\subsection*{Worked problem: $G_2$ and the two ${}^2H$ terms of Nd$^{3+}$}

\textbf{Problem.} Treat Nd$^{3+}$ as the configuration $4f^3$ in $LS$ coupling, with angular momenta in units of $\hbar$. Let $V^k_q$ be the sum over electrons of the tensors
\begin{equation}
\langle m|v^k_q|m'\rangle=(-1)^{3-m}\sqrt{2k+1}\begin{pmatrix}3&k&3\\-m&q&m'\end{pmatrix},
\end{equation}
which are orthonormal under the trace. Take the model Hamiltonian
\begin{equation}
\mathcal H=\sum_{k=1,3,5}A_kX_k,\qquad X_k=\sum_q(-1)^qV^k_qV^k_{-q},
\end{equation}
with assumed parameters $A_1=5$ meV, $A_3=10$ meV and $A_5=25$ meV.
(a) Show that $V^1$ and $V^5$ generate $G_2$. (b) Classify the doublets by the representations $W$ of SO(7) and $U$ of $G_2$. (c) Find the separation of ${}^2H(210)(11)$ and ${}^2H(210)(21)$.

\medskip
\textbf{Solution.} (a) Operators of different electrons commute. Recoupling the one-electron products gives, for odd $a$ and $b$,
\begin{equation}
[V^a_p,V^b_q]=-2\sqrt{(2a+1)(2b+1)}\sum_{k\ \mathrm{odd}}
\begin{Bmatrix}a&b&k\\3&3&3\end{Bmatrix}
\langle a\,p\,b\,q|k\,p+q\rangle\,V^k_{p+q}.
\end{equation}
The 21 odd-rank components preserve the symmetric scalar coupling of two $f$ orbitals and generate SO(7). Commutators with $V^1=\mathbf L/\sqrt{28}$ preserve rank. In $[V^5_p,V^5_q]$ the coefficient of $V^3$ vanishes, because Racah's sum for the $6j$ symbol has two cancelling terms:
\begin{equation}
\begin{Bmatrix}5&5&3\\3&3&3\end{Bmatrix}\propto
\frac{15!}{(3!)^2\,5!\,2!}-\frac{14!}{(2!)^2\,4!\,3!}=0.
\end{equation}
The 14 components of $V^1$ and $V^5$ therefore close on a compact algebra. Its elements commuting with $L_z$ are spanned by $V^1_0$ and $V^5_0$, so its rank is 2. By Cartan's classification it is $G_2$.

(b) Label a representation $U=(u_1u_2)$, with integers $u_1\ge u_2\ge0$, by its highest weight $\Lambda=(u_1-u_2)\omega_1+u_2\omega_2$, where $\omega_1$ and $\omega_2$ are the short and long fundamental weights. Put $\rho=\omega_1+\omega_2$. The products of $\Lambda+\rho$ with the six positive coroots are
\begin{equation}
\begin{split}
n_j={}&u_1-u_2+1,\quad u_2+1,\quad u_1+2,\\
&u_1+u_2+3,\quad u_1+2u_2+4,\quad 2u_1+u_2+5,
\end{split}
\end{equation}
which reduce to $d_j=1,1,2,3,4,5$ for $\Lambda=0$. The two roots that raise the eigenvalue $M$ of $L_z$ by one are the simple roots, so $L_z$ is half the sum of the positive coroots. Weyl's character formula then factorises by the denominator identity:
\begin{equation}
\chi_U(\theta)=\operatorname{Tr}e^{\theta L_z}=\prod_{j=1}^6\frac{\sinh(n_j\theta/2)}{\sinh(d_j\theta/2)},
\qquad \dim U=\chi_U(0)=\frac{n_1n_2\cdots n_6}{120}.
\end{equation}
The highest $M$ is $\sum_j(n_j-d_j)/2=3u_1+2u_2$.

Doublets have orbital permutation symmetry $[21]$, so Frobenius's formula gives their character as
\begin{equation}
\tfrac13\left[\chi_{10}(\theta)^3-\chi_{10}(3\theta)\right]=\chi_{10}+\chi_{11}+\chi_{20}+\chi_{21}.
\end{equation}
This decomposition is unique: the left side reaches $M=8$, and the representations within that bound have distinct highest $M$. The trace of the $[21]$ tensor carries $W=(100)$ and its traceless part $W=(210)$. Expanding each $\chi_U$ in the rotation characters $\sinh[(L+\frac12)\theta]/\sinh(\theta/2)$ gives
\begin{equation}
\begin{array}{cccl}
W&U&\dim U&\text{doublets}\\ \hline
(100)&(10)&7&F\\
(210)&(11)&14&P,\ H\\
(210)&(20)&27&D,\ G,\ I\\
(210)&(21)&64&D,\ F,\ G,\ H,\ K,\ L
\end{array}
\end{equation}
The labels thus separate all the repeated doublets, $D$, $F$, $G$ and $H$.

(c) The Casimir operators of $G_2$ and SO(7) are $C_U=X_1+X_5$ and $C_W=X_1+X_3+X_5$. The eigenvalue of $C_U$ is $\Lambda\cdot(\Lambda+2\rho)$, with $\omega_1^2:\omega_1\cdot\omega_2:\omega_2^2=2:3:6$. For one electron, orthonormality gives $C_U=14/7=2$, which fixes $\omega_1^2=1/3$. Hence
\begin{equation}
C_U=\tfrac13\left(u_1^2+u_1u_2+u_2^2+5u_1+4u_2\right),
\end{equation}
equal to 4 for $(11)$ and 7 for $(21)$. The Hamiltonian becomes
\begin{equation}
\mathcal H=(A_1-A_5)\frac{\mathbf L^2}{28}+A_3C_W+(A_5-A_3)C_U,
\end{equation}
which is diagonal in $W$, $U$ and $L$. The two ${}^2H$ terms share $W$ and $L$, so the first two contributions cancel in their separation:
\begin{equation}
\begin{split}
\Delta E=E_{(21)}-E_{(11)}&=(7-4)(A_5-A_3)\\
&=3\times(25\ \mathrm{meV}-10\ \mathrm{meV})=45\ \mathrm{meV}.
\end{split}
\end{equation}
In this model ${}^2H(210)(21)$ lies above ${}^2H(210)(11)$ by $\Delta E/hc=363\ \mathrm{cm}^{-1}$.

Compared with ${}^2H(210)(11)$, the term ${}^2H(210)(21)$ rises faster with $A_5$ because of its larger $C_U$, as the plot shows for fixed $A_1=5$ meV and $A_3=10$ meV, with both energies measured from their common contribution $A_3C_W$. The lines cross at $A_5=A_3$, where $C_U$ drops out of $\mathcal H$, and for smaller $A_5$ the order of the terms is reversed. At the assumed $A_5=25$ meV the gap between them is the 45 meV found above.

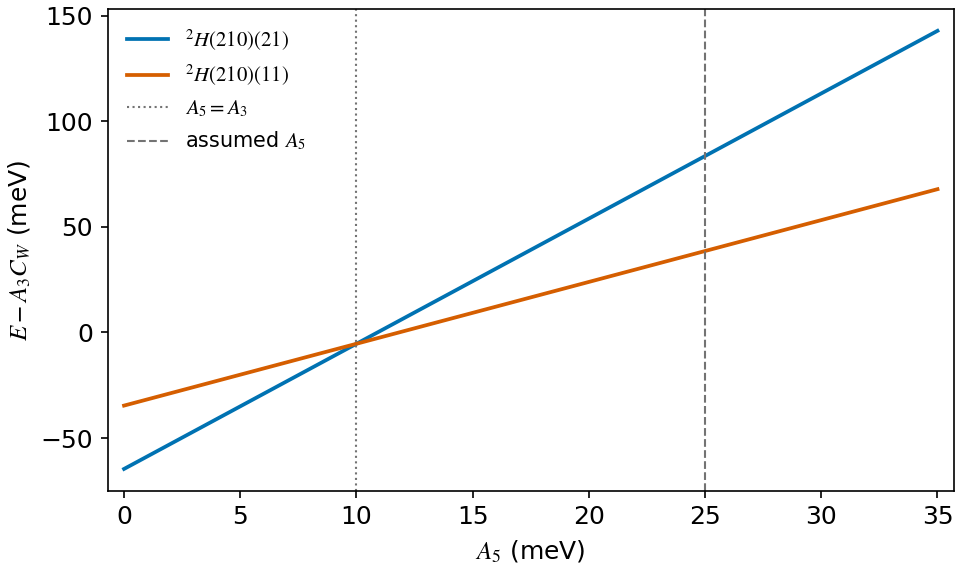

